# Steady removal of a mixed-metal nitride by directional atomic layer etching

**Question.** A planar film $\mathrm{A}_x\mathrm{B}_{1-x}\mathrm{N}$ is etched in identical cycles. Each cycle modifies the surface and then removes material with a fixed dose of ions at normal incidence. The two metals leave at different yields.

- (a) Set up the metal balance of the surface layer over one cycle.
- (b) Derive the total metal yield and the surface fraction of A in the steady state.
- (c) Show that a freshly exposed film approaches this state, and find how fast.
- (d) Compare the yield of the fresh surface with the steady yield, and find the metal removed in $K$ cycles.
- (e) Evaluate the results for InAlN with an indium metal fraction of 0.17.

## Premises and conventions

All fractions are fractions of the metal atoms, so nitrogen is not counted in them. All amounts are numbers of metal atoms per unit area. A yield is the number of metal atoms removed per incident ion, averaged over the removal step of one cycle.

1. **Film.** The bulk is homogeneous. Its fraction of A is $x$, with $0<x<1$, and it contains $n$ metal atoms per unit volume.
2. **Surface layer.** The ions remove metal from a surface layer that holds $N_{\mathrm s}$ metal atoms per unit area. After $k$ completed cycles its fraction of A is $s_k$.
3. **Replacement.** At the end of each cycle every metal atom removed from the layer has been replaced by one metal atom from the bulk below. The replacing atoms have the bulk fraction $x$. There is no other exchange between layer and bulk, and no removed atom returns.
4. **Removal law.** The ion dose per cycle is $D$, in ions per unit area. In the cycle that starts with surface fraction $s_k$, the amounts removed are
$$
D\,Y_{\mathrm A}s_k \quad\text{of A},\qquad D\,Y_{\mathrm B}(1-s_k)\quad\text{of B}.
$$
The elemental yields $Y_{\mathrm A}>0$ and $Y_{\mathrm B}>0$ do not depend on composition. Setting $s_k=1$ or $s_k=0$ identifies them as the yields of surfaces whose metal is entirely A or entirely B.
5. **Supply limit.** One cycle cannot remove more of a metal than the layer holds, so $DY_{\mathrm A}\le N_{\mathrm s}$ and $DY_{\mathrm B}\le N_{\mathrm s}$.
6. **Nitrogen.** Nitrogen leaves without limiting the removal of the metals.

## Solution to (a): balance over one cycle

Adding the two amounts in premise 4 gives the total metal removed in the cycle, $D\,Y_k$, where

$$
Y_k=s_kY_{\mathrm A}+(1-s_k)Y_{\mathrm B}. \tag{1}
$$

The layer loses $DY_{\mathrm A}s_k$ atoms of A. By premise 3 it receives $DY_k$ metal atoms from the bulk, of which the fraction $x$ is A. Hence

$$
N_{\mathrm s}s_{k+1}=N_{\mathrm s}s_k-DY_{\mathrm A}s_k+xDY_k. \tag{2}
$$

The same count for B reads

$$
N_{\mathrm s}(1-s_{k+1})=N_{\mathrm s}(1-s_k)-DY_{\mathrm B}(1-s_k)+(1-x)DY_k. \tag{3}
$$

The sum of (2) and (3) is $N_{\mathrm s}=N_{\mathrm s}-DY_k+DY_k$. The two balances therefore conserve the number of metal atoms in the layer, as premise 3 demands.

## Solution to (b): the steady state

In the steady state the surface fraction no longer changes from cycle to cycle. Write $s_{k+1}=s_k=x_{\mathrm s}$ and $Y_k=Y$. Equations (2) and (3) then become

$$
Y_{\mathrm A}x_{\mathrm s}=xY,\qquad Y_{\mathrm B}(1-x_{\mathrm s})=(1-x)Y. \tag{4}
$$

These equations say that the metals leave in the proportions of the bulk, although the surface need not have the bulk composition. Division by the elemental yields gives

$$
x_{\mathrm s}=\frac{xY}{Y_{\mathrm A}},\qquad 1-x_{\mathrm s}=\frac{(1-x)Y}{Y_{\mathrm B}}. \tag{5}
$$

The two left-hand sides add up to 1. Therefore

$$
1=Y\left[\frac{x}{Y_{\mathrm A}}+\frac{1-x}{Y_{\mathrm B}}\right],
$$

and the steady yield is the weighted harmonic mean of the elemental yields:

$$
\boxed{\,Y=\frac{1}{\dfrac{x}{Y_{\mathrm A}}+\dfrac{1-x}{Y_{\mathrm B}}},\qquad x_{\mathrm s}=\frac{xY}{Y_{\mathrm A}}\,} \tag{6}
$$

To remove the nested fractions, define

$$
\Delta=(1-x)Y_{\mathrm A}+xY_{\mathrm B}. \tag{7}
$$

In $\Delta$ each yield carries the bulk fraction of the other metal. Multiplying numerator and denominator of $Y$ by $Y_{\mathrm A}Y_{\mathrm B}$ gives

$$
Y=\frac{Y_{\mathrm A}Y_{\mathrm B}}{\Delta},\qquad x_{\mathrm s}=\frac{xY_{\mathrm B}}{\Delta}. \tag{8}
$$

Since $\Delta$ exceeds $xY_{\mathrm B}$ by the positive term $(1-x)Y_{\mathrm A}$, the surface fraction satisfies $0<x_{\mathrm s}<1$.

**Direction of the enrichment.** Subtracting $x$ from $x_{\mathrm s}$ gives

$$
x_{\mathrm s}-x=\frac{x\left[Y_{\mathrm B}-xY_{\mathrm B}-(1-x)Y_{\mathrm A}\right]}{\Delta}
=\frac{x(1-x)(Y_{\mathrm B}-Y_{\mathrm A})}{\Delta}. \tag{9}
$$

The surface is enriched in A if $Y_{\mathrm A}<Y_{\mathrm B}$ and depleted in A if $Y_{\mathrm A}>Y_{\mathrm B}$. The metal with the lower elemental yield accumulates until its larger surface fraction compensates its lower yield.

**Check by residence times.** In the steady state the layer holds $N_{\mathrm s}x_{\mathrm s}$ atoms of A and loses $DY_{\mathrm A}x_{\mathrm s}$ of them per cycle. Stock divided by throughput is the mean residence time, here in cycles:

$$
\tau_{\mathrm A}=\frac{N_{\mathrm s}}{DY_{\mathrm A}},\qquad \tau_{\mathrm B}=\frac{N_{\mathrm s}}{DY_{\mathrm B}}.
$$

The layer receives $xDY$ atoms of A and $(1-x)DY$ atoms of B per cycle. Throughput times residence time, summed over both metals, must return the total stock:

$$
xDY\,\tau_{\mathrm A}+(1-x)DY\,\tau_{\mathrm B}=N_{\mathrm s}.
$$

Inserting the residence times and dividing by $N_{\mathrm s}$ reproduces the harmonic mean in (6). The reciprocals of the yields are averaged because the residence times add with the weights of the bulk.

**Limits.** For $Y_{\mathrm A}=Y_{\mathrm B}$, equation (6) returns the common yield and $x_{\mathrm s}=x$. For $Y_{\mathrm A}\to0$ at fixed $x$ and $Y_{\mathrm B}$, equation (7) gives $\Delta\to xY_{\mathrm B}$. Then $x_{\mathrm s}\to1$ and $Y/Y_{\mathrm A}\to1/x$, so the slowly removed metal controls the etching of the alloy.

## Solution to (c): approach to the steady state

Insert (1) into (2) and collect the terms in $s_k$:

$$
\begin{aligned}
N_{\mathrm s}(s_{k+1}-s_k)
&=D\left[x s_kY_{\mathrm A}+x(1-s_k)Y_{\mathrm B}-Y_{\mathrm A}s_k\right]\\
&=D\left[xY_{\mathrm B}-s_k\Delta\right]\\
&=D\Delta\,(x_{\mathrm s}-s_k).
\end{aligned}
$$

The last line uses $xY_{\mathrm B}=\Delta x_{\mathrm s}$ from (8). Because $D\Delta>0$, the change vanishes for $s_k=x_{\mathrm s}$ and for no other value. The steady state is therefore unique. Rearranged, the recursion is

$$
s_{k+1}-x_{\mathrm s}=r\,(s_k-x_{\mathrm s}),\qquad r=1-\frac{D\Delta}{N_{\mathrm s}}. \tag{10}
$$

By (7), $\Delta$ is a weighted mean of the two elemental yields. It is positive and no larger than the greater of them, so premise 5 gives $0<D\Delta/N_{\mathrm s}\le1$. Hence $0\le r<1$, and the deviation from the steady state shrinks by the factor $r$ in every cycle.

A freshly exposed film starts with $s_0=x$. Repeated use of (10) gives

$$
s_k=x_{\mathrm s}+(x-x_{\mathrm s})\,r^k, \tag{11}
$$

with $r^0=1$. As $k\to\infty$, $s_k\to x_{\mathrm s}$.

## Solution to (d): fresh and steady yields

The first cycle acts on a surface of bulk composition. Its yield is the arithmetic mean

$$
\bar Y=xY_{\mathrm A}+(1-x)Y_{\mathrm B}. \tag{12}
$$

Equation (1) is linear in the surface fraction with slope $Y_{\mathrm A}-Y_{\mathrm B}$. The difference between the two yields is therefore

$$
\bar Y-Y=(Y_{\mathrm A}-Y_{\mathrm B})(x-x_{\mathrm s})
=\frac{x(1-x)(Y_{\mathrm A}-Y_{\mathrm B})^2}{\Delta}\ge0, \tag{13}
$$

where the second form follows from (9). Equality holds for $Y_{\mathrm A}=Y_{\mathrm B}$. For unequal yields the yield of a fresh film falls from the arithmetic to the harmonic mean, whichever metal is removed faster.

The same linearity, applied to (11), gives the yield after $k$ completed cycles:

$$
Y_k=Y+(\bar Y-Y)\,r^k. \tag{14}
$$

Summing $DY_k$ from $k=0$ to $k=K-1$ with the finite geometric series gives the metal removed in $K$ cycles:

$$
M_K=D\left[KY+(\bar Y-Y)\frac{1-r^K}{1-r}\right]. \tag{15}
$$

Each removed atom has been replaced by one from the bulk, so the boundary between surface layer and bulk has receded by $M_K/n$. In the steady state the recession per cycle is

$$
h=\frac{DY}{n}. \tag{16}
$$

The metal removed during the approach does not have the bulk composition. Let $A_K$ be the amount of A removed in $K$ cycles. Summing (2) over these cycles gives

$$
xM_K-A_K=N_{\mathrm s}(s_K-x). \tag{17}
$$

The left-hand side is the shortfall of A in the removed metal relative to the bulk fraction. The right-hand side shows that the missing atoms are stored in the surface layer. As $K\to\infty$ the stored amount tends to $N_{\mathrm s}(x_{\mathrm s}-x)$.

## Solution to (e): InAlN

Let A be indium and B aluminium, with $x=$ 0.17. The following values are assumed parameters of a model film:

| Assumed parameter | Value |
|---|---|
| Indium yield $Y_{\mathrm{In}}$ | 0.10 atoms per ion |
| Aluminium yield $Y_{\mathrm{Al}}$ | 0.25 atoms per ion |
| Ion dose per cycle $D$ | 3 × 10¹⁵ $\mathrm{cm^{-2}}$ |
| Metal atoms in the surface layer $N_{\mathrm s}$ | 10¹⁵ $\mathrm{cm^{-2}}$ |
| Metal atoms per volume $n$ | 4.5 × 10²² $\mathrm{cm^{-3}}$ |

The largest fraction of a metal removed from the layer in one cycle is $DY_{\mathrm{Al}}/N_{\mathrm s}=$ 0.750. It is below 1, so premise 5 is met.

**Steady state.** Equation (7) gives $\Delta=$ 0.1255. From (6), the total metal yield is $Y=$ 0.199 atoms per ion and the surface fraction of indium is $x_{\mathrm s}=$ 0.339. The surface fraction is 1.99 times the bulk fraction.

The amounts removed per cycle are 1.02 × 10¹⁴ $\mathrm{cm^{-2}}$ of indium and 4.96 × 10¹⁴ $\mathrm{cm^{-2}}$ of aluminium. Indium makes up the fraction 0.170 of this metal, which is the bulk fraction, as (4) requires. By (16), the film recedes by $h=$ 0.133 nm per cycle.

**Approach.** Equation (10) gives $r=$ 0.624. Equations (11) and (14) then yield:

| Completed cycles $k$ | Surface fraction of In, $s_k$ | Yield of the next cycle, $Y_k$ |
|---|---|---|
| 0 | 0.170 | 0.225 |
| 1 | 0.233 | 0.215 |
| 2 | 0.273 | 0.209 |
| 5 | 0.323 | 0.202 |

The deviation of the surface fraction from $x_{\mathrm s}$ first falls below the fraction 0.01 of its initial value after 10 completed cycles. By then nearly all of the final indium surplus is stored in the layer. Its limiting value from (17) is 1.69 × 10¹⁴ $\mathrm{cm^{-2}}$.

**Depth.** After 20 cycles, (15) gives a recession $M_K/n$ of 2.70 nm. Using the fresh-surface yield $\bar Y$ for every cycle would give 2.99 nm. The difference arises because indium, which has the lower assumed yield, accumulates at the surface and lowers the total yield.

The fresh-surface yield $\bar Y$ lies above the steady yield $Y$ at every indium fraction $x$ between 0 and 1, and the two meet only at the ends, where the film contains a single metal. Both yields are plotted against $x$ with the elemental yields fixed at $Y_{\mathrm{In}}=$ 0.10 and $Y_{\mathrm{Al}}=$ 0.25 atoms per ion; the vertical line marks the model film with $x=$ 0.17.

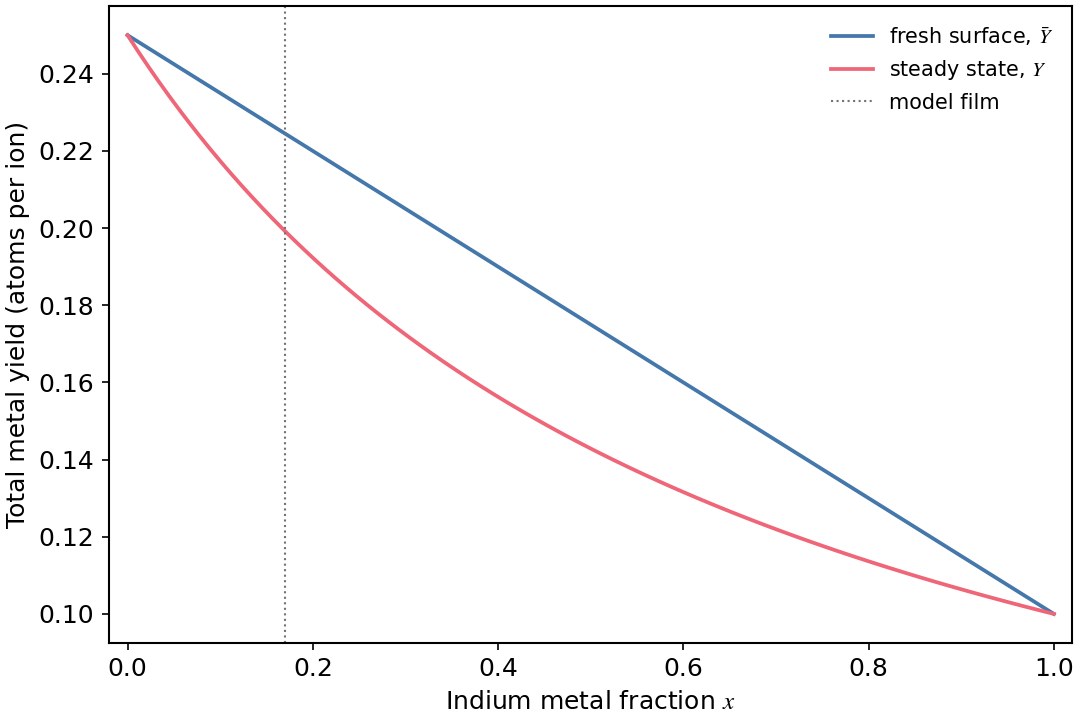

**Answer.** For the model film with indium fraction 0.17, steady etching has a total metal yield of 0.199 atoms per ion and an indium surface fraction of 0.339.